# Spin flips driven by an electric field in a Si/SiGe well

Dear colleague,

An in-plane microwave electric field flips the spin of an electron in your Si/SiGe well because the Rashba term mixes spin with cyclotron motion. The problem below puts a length on that process and compares it with the magnetic drive.

## Problem

A model Si/SiGe well holds one electron in one subband and one valley, with isotropic in-plane mass $m$. The assumed parameters are $m/m_e =$ 0.2, $g =$ 2 and a Rashba coefficient $\alpha =$ 5 × 10⁻¹³ eV cm. A static field $B =$ 0.35 T points along $+z$, normal to the well. The microwave fields in the well are linearly polarised along $x$, with given amplitudes $E =$ 10 V/m and $B_1 =$ 10⁻⁶ T.

1. Find the spin-flip dipole length $d=|\langle\uparrow|x|\downarrow\rangle|$ in the lowest Landau level, to first order in $\alpha$.
2. Find which circular polarisation is absorbed, and what changes if $g$ has the opposite sign.
3. Compare the electric coupling with the magnetic-dipole coupling, each field acting separately.

## Solution

**Conventions.** The electron charge is $-e$ with $e>0$, and $\boldsymbol\pi=\mathbf p+e\mathbf A$. The Hamiltonian is

$$H=\frac{\pi_x^2+\pi_y^2}{2m}+\frac{\alpha}{\hbar}(\sigma_x\pi_y-\sigma_y\pi_x)+\frac{\hbar\omega_s}{2}\sigma_z .$$

Here $\omega_s=g\mu_BB/\hbar$ carries the sign of $g$, $\omega_c=eB/m$ and $l=\sqrt{\hbar/(eB)}$. The arrows denote $\sigma_z=\pm1$, and I assume $\omega_c\neq\omega_s$.

**Landau levels.** From $[\pi_x,\pi_y]=-i\hbar eB=-i\hbar^2/l^2$, the operators

$$a=\frac{l}{\sqrt2\,\hbar}(\pi_x-i\pi_y),\qquad a^\dagger=\frac{l}{\sqrt2\,\hbar}(\pi_x+i\pi_y)$$

satisfy $[a,a^\dagger]=1$. The kinetic energy becomes $\hbar\omega_c(a^\dagger a+\tfrac12)$. With $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$, the Rashba term is

$$H_R=\frac{i\sqrt2\,\alpha}{l}\left(\sigma_+a-\sigma_-a^\dagger\right).$$

**Mixing.** $H_R$ annihilates $|0\downarrow\rangle$, which therefore stays an eigenstate. It takes $|0\uparrow\rangle$ to $|1\downarrow\rangle$ with matrix element $-i\sqrt2\,\alpha/l$. The unperturbed energies obey

$$E_{0\uparrow}-E_{1\downarrow}=-\hbar(\omega_c-\omega_s).$$

First-order perturbation theory then gives

$$|\uparrow\rangle=|0\uparrow\rangle+\frac{i\sqrt2\,\alpha}{l\hbar(\omega_c-\omega_s)}|1\downarrow\rangle,\qquad |\downarrow\rangle=|0\downarrow\rangle .$$

**Position.** The guiding-centre coordinates $X=x-\pi_y/(eB)$ and $Y=y+\pi_x/(eB)$ commute with $\pi_x$ and $\pi_y$, so they do not change the Landau index. Hence

$$x=X+\frac{il}{\sqrt2}(a-a^\dagger),\qquad x+iy=X+iY-i\sqrt2\,l\,a^\dagger .$$

The guiding-centre part cannot connect $|0\downarrow\rangle$ to the admixed $|1\downarrow\rangle$, and neither part of $x$ flips spin. For a fixed guiding-centre state, what remains is

$$\langle\uparrow|x|\downarrow\rangle=\frac{-i\sqrt2\,\alpha}{l\hbar(\omega_c-\omega_s)}\cdot\frac{-il}{\sqrt2}=-\frac{\alpha}{\hbar(\omega_c-\omega_s)} .$$

The dipole length is therefore

$$\boxed{d=\frac{\alpha}{\hbar|\omega_c-\omega_s|}}\qquad(\alpha>0).$$

The magnetic length has cancelled. Since both frequencies are proportional to $B$ at fixed $m$ and $g$, $d$ is proportional to $1/B$.

**A check through the velocity.** The Hamiltonian gives $v_x=\pi_x/m-\alpha\sigma_y/\hbar$. Between the two states, to first order in $\alpha$, its terms add to

$$\langle\uparrow|v_x|\downarrow\rangle=-\frac{i\alpha}{\hbar}\frac{\omega_c}{\omega_c-\omega_s}+\frac{i\alpha}{\hbar}=-\frac{i\alpha}{\hbar}\frac{\omega_s}{\omega_c-\omega_s}=i\omega_s\langle\uparrow|x|\downarrow\rangle .$$

This is what $v_x=(i/\hbar)[H,x]$ requires. Dropping the spin-dependent velocity would break the equality.

### 1. The length

| Quantity | Value |
|---|---|
| $\hbar\omega_c=\hbar eB/m$ | 0.203 meV |
| $\hbar\omega_s=g\mu_BB$ | 0.0405 meV |
| $\hbar(\omega_c-\omega_s)$ | 0.162 meV |
| Resonance frequency $\lvert\omega_s\rvert/(2\pi)$ | 9.80 × 10⁹ Hz |
| Magnetic length $l$ | 43.4 nm |

Dividing $\alpha =$ 5 × 10⁻¹³ eV cm by 1.62 × 10⁻⁴ eV gives $d =$ 3.08 × 10⁻⁹ cm, or **0.0308 nm**.

The first-order step can be tested within the same model. The states $|0\uparrow\rangle$ and $|1\downarrow\rangle$ form a closed two-level block. Its mixing angle $\theta$ obeys

$$\tan2\theta=2\eta,\qquad \eta=\frac{\sqrt2\,\alpha}{l\hbar|\omega_c-\omega_s|},$$

and the dipole length without expansion in $\alpha$ is $(l/\sqrt2)\sin\theta$. Here $\eta =$ 0.00101, and the unexpanded length is 0.0308 nm.

### 2. The polarisation

Let the electric field rotate as $E(\cos\omega t,\pm\sin\omega t)$ with $\omega>0$. Its energy is

$$eE(x\cos\omega t\pm y\sin\omega t)=\frac{eE}{2}\left[(x\pm iy)e^{-i\omega t}+(x\mp iy)e^{i\omega t}\right].$$

Resonant absorption comes from the $e^{-i\omega t}$ part. The upper sign is counterclockwise rotation seen from $+z$. It also drives the cyclotron transition $0\to1$, because $x+iy$ contains $a^\dagger$. To first order in $\alpha$,

$$\langle\uparrow|x+iy|\downarrow\rangle=-\frac{2\alpha}{\hbar(\omega_c-\omega_s)},\qquad \langle\uparrow|x-iy|\downarrow\rangle=0 .$$

For $g>0$ the lower state is $|\downarrow\rangle$, so absorption goes from $\downarrow$ to $\uparrow$ and uses the **cyclotron polarisation**. This is the case in your problem.

For $g<0$ the lower state is $|\uparrow\rangle$. Absorption runs the other way and needs $x-iy$, the **opposite polarisation**. The sign also enters the denominator, which becomes $\hbar(\omega_c+|\omega_s|)$. With $g=-$2 and all else unchanged, the length falls to 0.0206 nm.

The plot below shows $d$ against the static field for $g=\pm$2, with $m/m_e =$ 0.2 and $\alpha =$ 5 × 10⁻¹³ eV cm held fixed. Both lengths fall as $1/B$, and at every field the length for positive $g$ is the greater one.

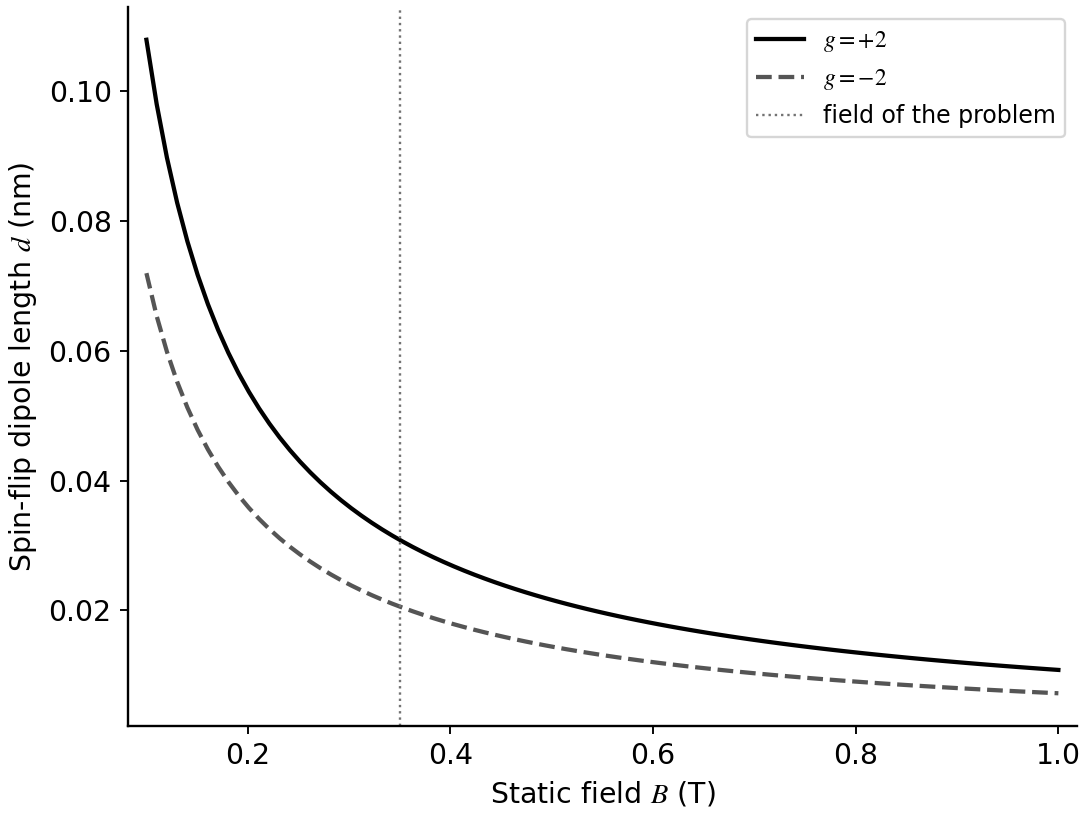

### 3. Electric against magnetic drive

For the linearly polarised fields, the two perturbations are

$$V_E=eEx\cos\omega t,\qquad V_B=\tfrac12g\mu_BB_1\sigma_x\cos\omega t .$$

The magnetic drive is taken to act through the Zeeman term, at zeroth order in $\alpha$. Since $|\langle\uparrow|\sigma_x|\downarrow\rangle|=1$, the amplitudes multiplying $\cos\omega t$ are

$$W_E=\frac{eE\alpha}{\hbar|\omega_c-\omega_s|},\qquad W_B=\tfrac12|g|\mu_BB_1 .$$

The factor $\tfrac12$ in $W_B$ comes from writing the spin as $\sigma/2$, and it belongs in the comparison.

- Electric: $W_E = e \times$ 10 V/m $\times$ 3.08 × 10⁻¹¹ m $=$ 3.08 × 10⁻¹⁰ eV.
- Magnetic: $W_B =$ 5.79 × 10⁻¹¹ eV for $B_1 =$ 10⁻⁶ T.

The ratio is $W_E/W_B =$ **5.33**, so the electric drive is the stronger one at these amplitudes. The couplings are equal when

$$E_{\rm eq}=\frac{|g|\mu_BB_1}{2ed},$$

which here is **1.88 V/m**. For the model parameters above, an electric amplitude greater than this in the well makes the electric coupling exceed the magnetic one.